\section*{Heat spreading from a gate finger on (010) $\beta$-Ga$_2$O$_3$}

\subsection*{Problem}

A MOSFET on (010) $\beta$-Ga$_2$O$_3$ has a long gate finger along [001]. Model its heat as a surface line source of power per length $P=0.5$~W/mm. Put $y$ along the finger, $z$ along the normal [010] into the crystal, and $x$ in the surface, perpendicular to the finger. The model crystal fills $z\ge 0$ and has these assumed, temperature-independent conductivities:

\begin{center}
\begin{tabular}{lcccc}
Entry & $k_{xx}$ & $k_{yy}$ & $k_{zz}$ & $k_{xy}$\\
W/(m\,K) & 12 & 14 & 24 & 1.5
\end{tabular}
\end{center}

The conductivity tensor is symmetric and positive definite. The state is steady, and the surface is insulated except at the source. The heat flux vanishes far from the line and grows no faster than $1/r$ near it, where $r$ is the distance from the line.

\begin{enumerate}
\item[(a)] Find the temperature drop along the surface from $x_1=1$~$\mu$m to $x_2=20$~$\mu$m.
\item[(b)] A second device has its surface turned by 30$^\circ$ about [001], with the finger still along [001]. Find the drop for the same $P$, $x_1$ and $x_2$.
\end{enumerate}

\subsection*{Solution}

\textbf{Predict 1.} Which of the four tabulated entries can affect the temperature?

The source is uniform along $y$, so $T=T(x,z)$. The flux component $q_y$ may be nonzero, but $\partial q_y/\partial y=0$. The heat balance therefore contains the $x$--$z$ block alone:
\begin{equation}
\frac{\partial q_x}{\partial x}+\frac{\partial q_z}{\partial z}=0,\qquad
\begin{aligned}
q_x&=-k_{xx}\,\partial_xT-k_{xz}\,\partial_zT,\\
q_z&=-k_{xz}\,\partial_xT-k_{zz}\,\partial_zT.
\end{aligned}
\end{equation}
Thus $k_{yy}$ and $k_{xy}$ drop out. The twofold axis of the monoclinic crystal lies along [010]. Rotation about it reverses $x$ and $y$ but keeps $z$, so $k_{xz}=-k_{xz}=0$ in part (a). Keep $k_{xz}$ in the derivation, because part (b) needs it.

\textbf{Predict 2.} In an isotropic solid $T$ varies as $-\ln r^2$. What should replace $r^2$?

Try a quadratic form built from the inverse of the $x$--$z$ block:
\begin{equation}
T=T_0-A\ln\frac{\varphi}{\varphi_0},\qquad
\varphi=k_{zz}x^2-2k_{xz}xz+k_{xx}z^2,
\end{equation}
where $T_0$ and $\varphi_0$ are constants. With $D=k_{xx}k_{zz}-k_{xz}^2$, differentiation gives
\begin{equation}
q_x=\frac{2AD\,x}{\varphi},\qquad q_z=\frac{2AD\,z}{\varphi}.
\end{equation}
The $x$--$z$ part of the flux points radially away from the line. Since $x\,\partial_x\varphi+z\,\partial_z\varphi=2\varphi$, its divergence is $2AD(2/\varphi-2\varphi/\varphi^2)=0$. At $z=0$ and $x\neq0$, $q_z=0$, so the insulated boundary is satisfied even when $k_{xz}\neq0$.

No other field qualifies. A linear change of coordinates gives Laplace's equation in a half-plane with an insulated edge. Its remaining separated solutions, $s^{\pm n}\cos n\vartheta$ with $n\ge1$, in polar coordinates there, violate one of the two flux conditions.

\textbf{Predict 3.} Which condition fixes $A$?

All the power crosses a half-circle around the line. With $x=r\cos\theta$, $z=r\sin\theta$ and then $u=\cot\theta$,
\begin{equation}
P=2AD\int_{-\infty}^{\infty}\frac{du}{k_{zz}u^2-2k_{xz}u+k_{xx}}
=2\pi A\sqrt D .
\end{equation}
Hence $A=P/(2\pi\sqrt D)$. On the surface $\varphi=k_{zz}x^2$, and the factor $k_{zz}$ cancels in a difference:
\begin{equation}
T(x_1)-T(x_2)=\frac{P}{\pi k_{\rm eff}}\ln\frac{x_2}{x_1},\qquad
k_{\rm eff}=\sqrt{k_{xx}k_{zz}-k_{xz}^2}.
\end{equation}

\paragraph{Part (a).} Here $k_{xz}=0$, so
\begin{equation}
k_{\rm eff}=\sqrt{12\times 24}\ \mathrm{W/(m\,K)}
=17.0\ \mathrm{W/(m\,K)}.
\end{equation}
With $P=500$~W/m,
\begin{equation}
T(x_1)-T(x_2)=\frac{500\ \mathrm{W/m}}{\pi\times 17.0\ \mathrm{W/(m\,K)}}
\ln\frac{20}{1}=28.1\ \mathrm{K}.
\end{equation}

\paragraph{Part (b).} \textbf{Predict 4.} The turned surface makes $k_{xz}$ nonzero. Will the drop rise, fall or stay the same?

Let primes denote axes turned by $\beta=30^\circ$ about $y$, with $x'=x\cos\beta+z\sin\beta$ and $z'=-x\sin\beta+z\cos\beta$. Then
\begin{align}
k'_{xx}&=k_{xx}\cos^2\beta+k_{zz}\sin^2\beta=15\ \mathrm{W/(m\,K)},\\
k'_{zz}&=k_{xx}\sin^2\beta+k_{zz}\cos^2\beta=21\ \mathrm{W/(m\,K)},\\
k'_{xz}&=(k_{zz}-k_{xx})\sin\beta\cos\beta=5.20\ \mathrm{W/(m\,K)}.
\end{align}
A rotation preserves the determinant, so
\begin{equation}
k'_{\rm eff}=\sqrt{k'_{xx}k'_{zz}-k'^{\,2}_{xz}}=17.0\ \mathrm{W/(m\,K)}.
\end{equation}
The drop is again 28.1~K. Omitting $k'_{xz}$ would give 26.9~K, which is too low.

The rotation step, in which the determinant is preserved, is illustrated by plotting the drop against the tilt $\beta$, with and without $k'_{xz}$, for the tabulated conductivities, $P=0.5$~W/mm, $x_1=1$~$\mu$m and $x_2=20$~$\mu$m. The full result is a level line. The curve without $k'_{xz}$ meets it only at the two ends of the range and lies furthest below it at $\beta=45^\circ$, where $k'_{xz}$ is largest.

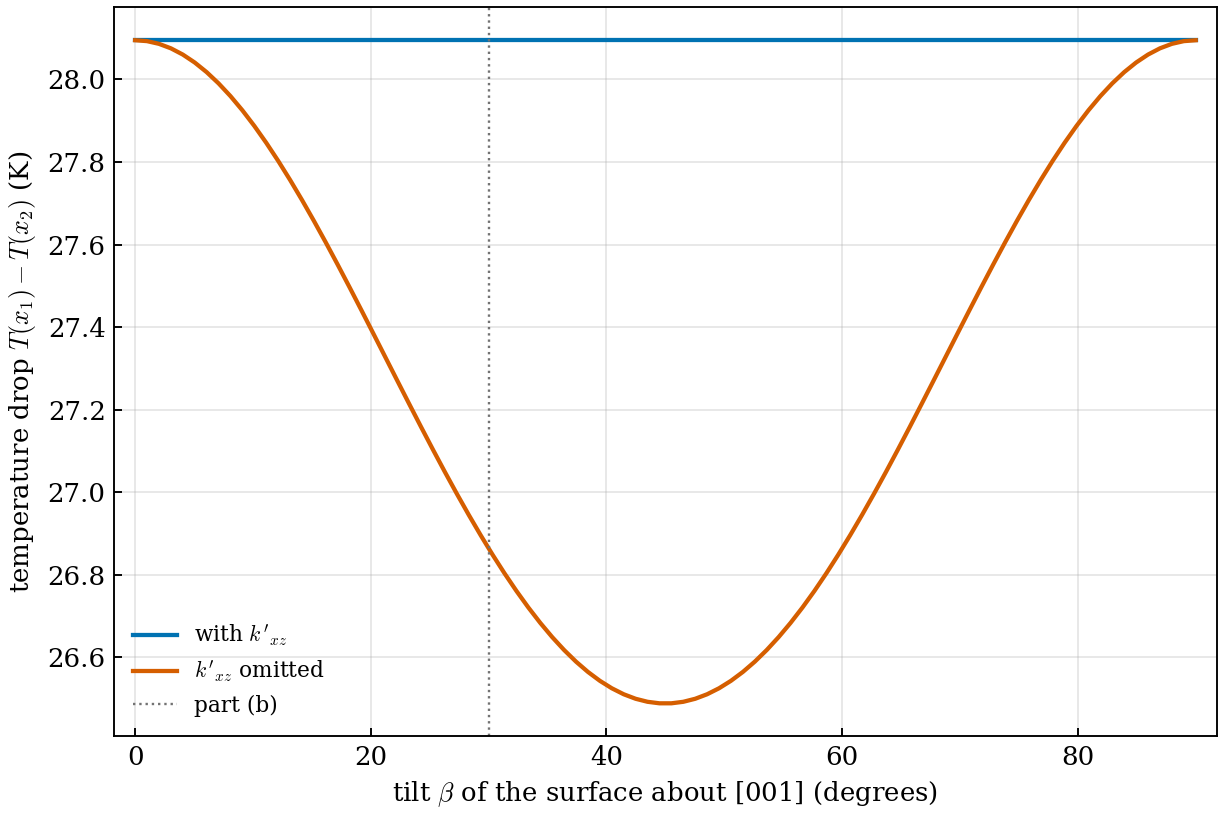

\textbf{Answer.} In this model the drop is 28.1~K for both devices. Turning the surface about the finger leaves the drop between equal surface distances unchanged.